**Bipolar gate stress: what if the two polarities have different time exponents?**

I stress a TiN/HfO₂/SiO₂ stack with a symmetric square wave. Let $t_\pm$ be the DC lifetimes at the two voltage levels and $D$ the positive fraction of the period $T$. Without recovery, the AC lifetime is supposed to be $t_0$, with

$$\frac1{t_0}=\frac D{t_+}+\frac{1-D}{t_-},$$

at any frequency. This assumes equal time exponents for defect generation. Where is that used, and how wrong is the rule if they differ?

---

**Answer**

Let both polarities create the same defects, without recovery, and let breakdown occur at one critical density. Write $x$ for the defect density in units of that value, starting from zero. Constant stress gives $x=(t/t_\pm)^{n_\pm}$ with $n_\pm>0$. Take the generation rate to be fixed by the present $x$ and the present voltage. With $m_\pm=1/n_\pm$, eliminating $t$ gives

$$\frac{dx}{dt}=\frac1{t_\pm\,p_\pm(x)},\qquad p_\pm=m_\pm x^{m_\pm-1}.$$

Each $p_\pm$ integrates to 1 over $0<x<1$.

**Where equal exponents enter**

If $m_+=m_-=m$, the single variable $u=x^m$ obeys $du/dt=1/t_\pm$. Each period adds $T/t_0$ to $u$, whatever damage is already present. Breakdown, at $u=1$, therefore falls in the period containing $t_0$: your rule holds at any frequency, to within one period.

With unequal exponents, one polarity advances $x^{m_+}$ uniformly and the other $x^{m_-}$, so the two increments belong to different variables.

**Dropping the assumption**

Take $0<D<1$ and the limit $T\to0$, in which the two rates are averaged at fixed $x$. Define the weights $w_+=Dt_0/t_+$ and $w_-=(1-D)t_0/t_-$, which sum to 1. Then

$$\frac{dx}{dt}=\frac1{t_0}\left(\frac{w_+}{p_+}+\frac{w_-}{p_-}\right),\qquad \frac{t_{\rm AC}}{t_0}=\int_0^1\frac{dx}{w_+/p_++w_-/p_-}.$$

The integrand is the weighted harmonic mean of $p_+$ and $p_-$. Subtracting it from the arithmetic mean $w_+p_++w_-p_-$, whose integral is 1, gives

$$1-\frac{t_{\rm AC}}{t_0}=w_+w_-\int_0^1\frac{(p_+-p_-)^2}{w_+p_-+w_-p_+}\,dx.$$

The right side is positive for $n_+\ne n_-$. In this limit the rule overestimates the lifetime, whichever polarity has the larger exponent.

**The first correction**

Define the relative mismatch and the mean inverse exponent,

$$\delta=\frac{2(n_+-n_-)}{n_++n_-},\qquad m=\frac{m_++m_-}2,$$

so that $m_\pm=m(1\mp\delta/2)$. The substitution $z=-m\ln x$ turns $p_\pm\,|dx|$ into $q_\pm\,dz$, with

$$q_\pm=(1\mp\delta/2)\,e^{-(1\mp\delta/2)z}.$$

To leading order, $q_+-q_-=-\delta(1-z)e^{-z}$ and the denominator is $e^{-z}$. Since $\int_0^\infty(1-z)^2e^{-z}dz=1$,

$$\boxed{t_{\rm AC}=t_0\left[1-w_+w_-\,\delta^2+O(\delta^3)\right].}$$

There is no linear term. Because $w_+w_-\le1/4$, the quadratic term is at most $\delta^2/4$, reached at equal weights.

**Size for your waveform**

A symmetric square wave has $D=1/2$, so $w_\pm=t_\mp/(t_++t_-)$. For a model of your stack, assume $t_+$ = 1000 s, $t_-$ = 3000 s, $n_+$ = 0.3 and $n_-$ = 0.2. Then $w_+$ = 0.75 and $\delta$ = 0.40.

| Treatment | Lifetime (s) | Shortening (%) |
|---|---|---|
| Reciprocal addition | 1500 | 0 |
| With the quadratic term | 1455 | 3.0 |
| Full integral | 1448 | 3.5 |

In this model, exponents that differ by 40% of their mean shorten the high-frequency lifetime by 3.5%.

The shortening vanishes only at equal exponents and grows on both sides, as the plot against $\delta$ shows for $T\to0$ with the weights held at $w_+$ = 0.75 and $w_-$ = 0.25. The quadratic term follows the full integral at small mismatch. Farther out, with these weights, it underestimates the shortening for $n_+>n_-$, as at the marked model value $\delta$ = 0.40, and overestimates it for $n_+<n_-$.

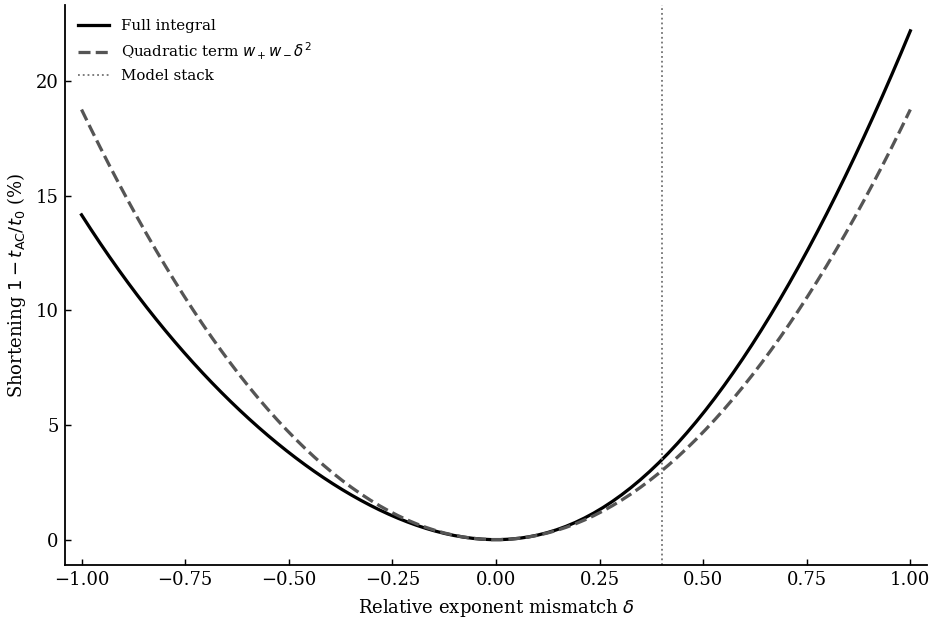

